Wire height and radical emission from a conversion profile

The problem

A row of long, parallel Ru-coated W wires emits NHx radicals towards a flat substrate that carries an adsorbed nickel precursor. In the reduction half-cycle a radical converts a precursor site, and a converted site reacts no further. The wire spacing is p = 40 mm. The height d of the wires above the substrate and the number S of radicals emitted per wire length and time are unknown.

One radical pulse of duration t = 20 s is stopped before saturation. The converted fraction θ of the sites is then read at three positions x, measured across the wires from the point beneath one of them. The readings were made for this exercise and are rounded as data are:

x = 0 (beneath a wire): θ₀ = 0.596
x = p/4: θ₁ = 0.551
x = p/2 (midway between wires): θ₂ = 0.507

Each reading has an independent standard uncertainty u(θ) = 0.004, rounding included. The positions, p and t are taken as free of error. Find d and S with their uncertainties, and find what the third reading can test.

Premises of the model

The row of wires is infinite, and all wires emit equally and steadily. Each wire is thin, emits symmetrically about its axis and uniformly along its length, and casts no shadow. Radicals fly straight, without gas collisions. Each one strikes the substrate at most once, and one that leaves upwards does not return. A site is converted with an assumed cross section σ = 10⁻¹⁶ cm², the same for every direction of arrival. The values of S below therefore belong to this model system.

From wires to flux

Through a cylinder of radius r around one wire pass S radicals per length and time, so the radial current density is S/(2πr). At a substrate point with lateral distance x from the wire, r² = x² + d², and the component normal to the substrate is the fraction d/r of the current density. The wire thus contributes the flux

S d/[2π(x² + d²)].

The sum over wires at x = np, with n any integer, is periodic in x and can be written as a cosine series. Its Fourier coefficients follow from the integral over all x

∫ d cos(2πkx/p)/[π(x² + d²)] dx = exp(−2πkd/p), k = 0, 1, 2, …

With q = 2πd/p and φ = 2πx/p, the flux is

F(x) = (S/2p)[1 + 2 Σ exp(−kq) cos kφ], k = 1, 2, …

The sum is the real part of a geometric series, which gives

F(x) = (S/2p) sinh q/(cosh q − cos φ).

The mean flux S/(2p) does not contain d: half of the emission goes down, whatever the height. The height sets the ripple. The largest flux, beneath a wire, is (S/2p) coth(q/2), and the smallest, midway, is (S/2p) tanh(q/2). Half their difference divided by half their sum is the contrast

V = 1/cosh q = 2 exp(−q)/[1 + exp(−2q)].

For d > p the ripple is therefore ±2 exp(−2πd/p) to within a relative deviation exp(−2q), which is then below exp(−4π).

From flux to converted fraction

Unconverted sites disappear according to dθ/dt = σF(1 − θ), with θ = 0 at the start. Hence θ = 1 − exp(−σFt), and the quantity proportional to flux is

y = −ln(1 − θ) = σFt.

The three readings give y₀ = 0.9063, y₁ = 0.8007 and y₂ = 0.7072. With M = σSt/(2p), the model states

y₀ = M coth(q/2), y₁ = M tanh q, y₂ = M tanh(q/2).

Inversion

The outer two readings determine both unknowns. Their product is M², and their contrast is V = (y₀ − y₂)/(y₀ + y₂) = 1/cosh q. Therefore

d = (p/2π) arccosh[(y₀ + y₂)/(y₀ − y₂)],
S = 2p √(y₀y₂)/(σt).

Since cosh q rises steadily for q > 0, one height belongs to each contrast between 0 and 1. The numbers are V = 0.123, q = 2.78 and M = 0.801, so that

d = 17.7 mm,
S = 3.20 × 10¹⁵ radicals per cm and s.

The height depends on the ratio y₀/y₂ alone, in which σ and t cancel. The emission S scales as 1/σ, so a σ that is too large by a small fraction makes S too small by the same fraction, to first order.

The conversion profile flattens as the wires are raised, from a steep fall at d = p/4 to an almost level line at d = p. The curves show the model's θ(x) between the point beneath a wire and the midway point, with p = 40 mm, t = 20 s, the assumed σ and the inferred S held fixed. The curve for the inferred d = 17.7 mm passes through the outer two readings by construction, and the reading at p/4 lies close to it.

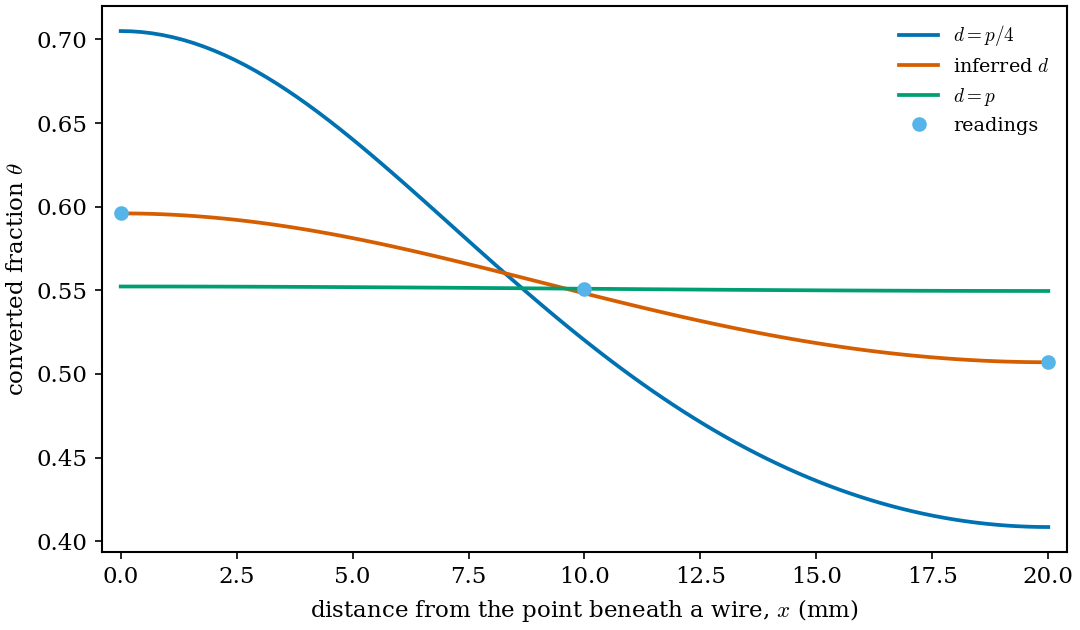

How the errors carry through

From y = −ln(1 − θ) follows δy = δθ/(1 − θ). The relative standard uncertainties of y₀ and y₂ are therefore

ε₀ = u(θ)/[(1 − θ₀)y₀] = 0.0109,
ε₂ = u(θ)/[(1 − θ₂)y₂] = 0.0115.

Let L = ln(y₀/y₂). Its standard uncertainty is ε = √(ε₀² + ε₂²) = 0.0158. The contrast is V = tanh(L/2), so cosh q = coth(L/2) and sinh q = 1/sinh(L/2). Differentiation gives

sinh q δq = −δL/[2 sinh²(L/2)] = −½ sinh² q δL,

and so δq = −½ sinh q δL. Multiplication by p/(2π) yields

u(d) = (p/4π) sinh(2πd/p) ε = 0.41 mm.

For the emission, δ ln S = ½(δ ln y₀ + δ ln y₂) at fixed σ, hence

u(S)/S = ε/2 = 0.79%.

These are first-order results. Recalculating d with L shifted by one standard uncertainty tests the linear step: a smaller L raises d by 0.42 mm, and a larger L lowers it by 0.39 mm.

The two inferred parameters share their data, so their errors can be correlated. Multiplying the expressions for δd and δ ln S and averaging gives the correlation coefficient

(ε₂² − ε₀²)/(ε₂² + ε₀²) = 0.049.

It would vanish for equal relative errors of y₀ and y₂, because the sum and the difference of two independent errors with equal variance are uncorrelated.

The factor sinh(2πd/p) makes height the harder quantity to infer as the wires are raised. At d = p, L would be 2 artanh(1/cosh 2π) = 0.0075. With the relative errors found above, this is smaller than the uncertainty ε, and the readings would not resolve the ripple at the level of one standard uncertainty. Uniform dose and a well-determined height are opposing aims in this measurement.

What the third reading tests

The model links the three values without reference to d or S. From tanh q = 2/[coth(q/2) + tanh(q/2)] follows

y₁ = 2y₀y₂/(y₀ + y₂),

the harmonic mean of the outer two. Its value is 0.7945, and the residual, the measured y₁ minus this mean, is 0.0062. The derivatives of the harmonic mean with respect to y₀ and y₂ are 2y₂²/(y₀ + y₂)² and 2y₀²/(y₀ + y₂)². Combining all three independent errors gives a standard uncertainty of 0.011 for the residual. The residual is smaller than this, so the third reading agrees with the model.

Agreement does not establish every premise. Suppose that radicals returning from the chamber walls add the same amount b to each y. Write m = (y₀ + y₂)/2 for the measured mean of the outer values and β = b/m. The direct parts y₀ − b, y₁ − b and y₂ − b then obey the harmonic rule. The half-difference (y₀ − y₂)/2 = mV is unaffected by b, and the rule gives

y₁ − b = (m − b) − m²V²/(m − b).

The harmonic mean of the measured outer values is m − mV². Subtracting it from y₁ leaves the residual

−mV² β/(1 − β).

For an assumed β = 0.1 this is −0.0014, smaller in magnitude than the uncertainty of the residual. The parameters react more strongly. The direct contrast is V/(1 − β), so the height becomes

d = (p/2π) arccosh[(1 − β)/V] = 17.0 mm,

a shift of −0.68 mm, which exceeds u(d) in magnitude. The inferred S falls by 10%, also more than its random uncertainty. The absence of returning radicals thus remains a premise of the inferred d and S, and the third reading cannot replace a separate measurement of that background.

The pulse needed for saturation

The slowest place is midway between the wires. To reach a converted fraction Θ there, the pulse must last

t(Θ) = t ln[1/(1 − Θ)]/y₂.

For Θ = 0.99 this is 130 s, with a standard uncertainty of 1.5 s. Beneath a wire 102 s suffice. These times need neither σ nor the inferred d and S. They also hold with a steady uniform background, because y₀ and y₂ contain it.

Without a background, the pulse for another wire height follows from M = √(y₀y₂) and the new d: M stays the same when d changes, and the midway value becomes M tanh(πd/p). At d = p the required pulse is

t ln[1/(1 − Θ)]/(M tanh π) = 115 s.

The saving comes from redistribution of the same mean flux. As d grows without bound, the pulse tends to t ln[1/(1 − Θ)]/M = 115 s, which is the limit set by S and p within the model.